Breakdown of a cylindrical junction

STUDENT: A diffusion through a mask window has a flat floor and a curved edge. I would assign both the same breakdown voltage, since the doping is the same.

LECTURER: The doping is the same, but the field is not. Let us fix the premises and compute both.

1. A p+ region lies in uniformly doped n-type material with donor density N and permittivity ε. The p+ side is doped so heavily that we put the whole depletion layer and the whole potential drop on the n side.
2. The mask edge is straight, and dopants spread sideways as far as they go down. The edge of the junction is then a quarter cylinder whose radius r_j equals the junction depth. We take the field there as radial, as in a full coaxial cylinder, with no charge at the surface.
3. The n region is larger than the depletion layer in every direction.
4. Electrons and holes have the same ionisation coefficient, α = α₀ (E/E₀)^7, where E is the magnitude of the field and α₀ is the value of α at a reference field E₀.

BV denotes the total potential drop across the depletion layer at breakdown, built-in potential included.

STUDENT: And what counts as breakdown?

LECTURER: A pair created anywhere in the layer sends its electron one way and its hole the other. Together they cross the whole layer once, so they create on average I = ∫ α dr new pairs. Each of those does the same, and the total is 1 + I + I² + ... = 1/(1 − I). It diverges at I = 1, which is our breakdown condition.

STUDENT: Then start with the flat floor.

LECTURER: Let W be the depletion width at breakdown and E_pp the peak field. Poisson's equation gives a linear field:

E(x) = E_pp (1 − x/W), with E_pp = qNW/ε.

The area under it is the voltage:

BV_pp = E_pp W/2 = qNW²/(2ε).

Since ∫ (1 − x/W)^7 dx from 0 to W is W/8, the breakdown condition reads

α₀ (E_pp/E₀)^7 W/8 = 1.   (A)

To solve for W, define the length L₀ = εE₀/(qN). Then E_pp/E₀ = W/L₀, and (A) becomes W^8 = 8 L₀^7/α₀, or

W = L₀ [8/(α₀L₀)]^(1/8).   (B)

STUDENT: Now the curved edge. The field points inward, towards the p+ region, so I worry about signs.

LECTURER: Let E be the magnitude, so the outward component is −E. Gauss's law in cylindrical coordinates then gives

(1/r) d(rE)/dr = −qN/ε.

The field vanishes at the depletion edge r_d. Integrating from r to r_d:

E(r) = (qN/2ε)(r_d² − r²)/r.   (C)

It is largest at the junction:

E_m = (qN/2ε)(r_d² − r_j²)/r_j.   (D)

STUDENT: So put (C) into the ionisation integral and solve for r_d.

LECTURER: That leads to an equation for r_d with a logarithm and many powers. For a closed formula, replace (C) inside the ionisation integral by K/r, with K = E_m r_j so that the peak is right. Extending the upper limit to infinity,

∫ (r_j/r)^7 dr from r_j to ∞ = r_j/6.

Call the peak field at breakdown E_cyl. The condition is

α₀ (E_cyl/E₀)^7 r_j/6 = 1.   (E)

Divide (E) by (A). The parameters α₀ and E₀ cancel, and with h = r_j/W

(E_cyl/E_pp)^7 = 6W/(8r_j) = 3/(4h),

E_cyl/E_pp = (3/(4h))^(1/7).   (F)

STUDENT: I object. The depletion layer ends at r_d, and you integrated to infinity with a field that is too large everywhere beyond the junction.

LECTURER: Then let us bound the damage. The seventh power concentrates the integral near the junction: the stretch from r_j to 2r_j supplies 1 − 2^(−6) = 63/64 of the K/r integral. For the bound, write s = r/r_j and R = r_d/r_j. From (C) and (D),

E/E_m = (1 − u)/s, with u = (s² − 1)/(R² − 1).

Inside the layer u lies between 0 and 1, and Bernoulli's inequality gives (1 − u)^7 ≥ 1 − 7u. Outside the layer the true integrand is zero, while 1 − 7u is negative. So the true integral, in units of r_j, is at least

∫ s^(−7) (1 − 7u) ds from 1 to ∞ = 1/6 − 7/[12(R² − 1)],

because ∫ s^(−7)(s² − 1) ds from 1 to ∞ is 1/4 − 1/6 = 1/12. Relative to 1/6, the shortfall is at most 7/[2(R² − 1)].

STUDENT: That helps if R is large. Is it?

LECTURER: We need r_d anyway. Divide (D) by E_pp = qNW/ε and write ρ = r_d/W:

E_m/E_pp = (ρ² − h²)/(2h).

At breakdown this equals (F). With c = (3/4)^(1/7), the right side of (F) is c h^(−1/7), so

ρ² = h² + 2c h^(6/7).   (G)

Since R = ρ/h, we have R² − 1 = 2c h^(−8/7). The shortfall is therefore at most 7h^(8/7)/(4c), which tends to zero with h. This is why the formula needs h well below 1.

STUDENT: For the voltage, can I integrate K/r as well?

LECTURER: No. The integral of K/r is a logarithm that grows without limit as its upper end moves out, so the voltage depends on where the layer ends. Use the full field (C):

V = ∫ E dr from r_j to r_d = (qN/2ε)[r_d² ln(r_d/r_j) − (r_d² − r_j²)/2].

Divide by BV_pp = qNW²/(2ε):

V/BV_pp = ρ² ln(ρ/h) − (ρ² − h²)/2.

Write ln(ρ/h) = (1/2) ln(ρ²/h²) and insert (G). Then ρ²/h² = 1 + 2c h^(−8/7) and (ρ² − h²)/2 = c h^(6/7), so

BV_cyl/BV_pp = (1/2)(h² + 2c h^(6/7)) ln(1 + 2c h^(−8/7)) − c h^(6/7).   (H)

STUDENT: The compact version has no c.

LECTURER: The value of c is 0.960, and the compact version rounds it to 1:

BV_cyl/BV_pp = (1/2)(h² + 2h^(6/7)) ln(1 + 2h^(−8/7)) − h^(6/7), for h well below 1.   (I)

STUDENT: You cannot just drop a factor. Which way does that push the answer?

LECTURER: Upwards. Differentiate (H) with respect to c at fixed h. The terms without a logarithm cancel, leaving h^(6/7) ln(1 + 2c h^(−8/7)), which is positive. Replacing c by 1 therefore raises the ratio.

The K/r step acts in the opposite direction. It overstates the ionisation integral at a given peak field, so it declares breakdown too early and makes (H) too low. The two changes oppose each other, but nothing so far says that they cancel. We shall check that with numbers.

STUDENT: One more objection. A cylinder of very large radius is a plane, so (I) should tend to 1 for large h.

LECTURER: It does not. Put z = h^(−8/7) and expand ln(1 + 2z) = 2z − 2z² + ... for small z. The leading terms h^(6/7) cancel, and (I) behaves as h^(−2/7), which falls to zero. The cause is (F): for large h it sends the peak field to zero relative to E_pp, whereas the field of a large cylinder approaches the linear one. That limit lies outside the premise R ≫ 1.

STUDENT: Then give me a case with small h.

LECTURER: Take silicon with N = 2 × 10¹³ cm⁻³ and a diffusion 50 µm deep, at 300 K. The compiled static dielectric constant is 11.7 (Ioffe Institute). For the ionisation law I assume α₀ = 2 cm⁻¹ at E₀ = 10⁵ V/cm. These are assumed model parameters, so the voltages below belong to the model.

First the flat floor:

L₀ = εE₀/(qN) = 323 µm
W = 590 µm, from (B)
E_pp = 1.83 × 10⁵ V/cm
BV_pp = 5390 V

Then the edge:

h = r_j/W = 0.0847
E_cyl/E_pp = 1.37, from (F)
BV_cyl/BV_pp = 0.319, from (I)
BV_cyl = 1720 V

STUDENT: So the peak field at breakdown is higher at the edge, yet the voltage is lower?

LECTURER: Yes. The high field is confined near the junction. A short path needs a larger peak to reach I = 1, but the field falls off so quickly that less voltage accumulates. As the applied voltage rises, the edge reaches breakdown before the floor does.

STUDENT: And the two approximations you promised to check?

LECTURER: The bound on the shortfall of the ionisation integral, 7h^(8/7)/(4c), is 0.109 here. For the voltage, keep the full field (C) in the ionisation integral. With E = E_pp (h/2)(R² − s²)/s, and with α₀ (E_pp/E₀)^7 = 8/W from (A), the breakdown condition is

8h (h/2)^7 ∫ [(R² − s²)/s]^7 ds from 1 to R = 1.

Its numerical root is R = 5.81, and the voltage ratio follows from

BV_cyl/BV_pp = h² [R² ln R − (R² − 1)/2].

The three results are:

(H), with c kept: 0.302
full field in the ionisation integral: 0.308
(I), with c set to 1: 0.319

The full-field value lies between the other two, so here the rounding of c more than offsets the K/r step. Formula (I) exceeds the full-field result of the same model by 3.7 percent. For this junction the compact formula gives BV_cyl = 1720 V, against 5390 V for the flat floor.

With the full field, the peak-field ratio stays above 1 and the voltage ratio below it, and both approach 1 as h grows. The plot shows these ratios at breakdown against h = r_j/W, with the exponent of the ionisation law held at 7; the vertical line marks this junction at h = 0.0847. Formula (I) stays close to the full-field voltage at small h but falls away from it at large h.

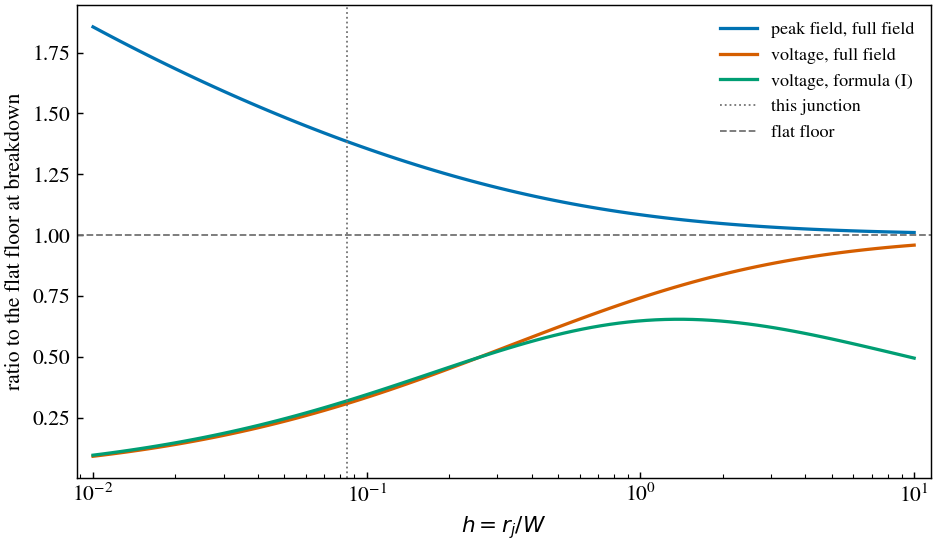

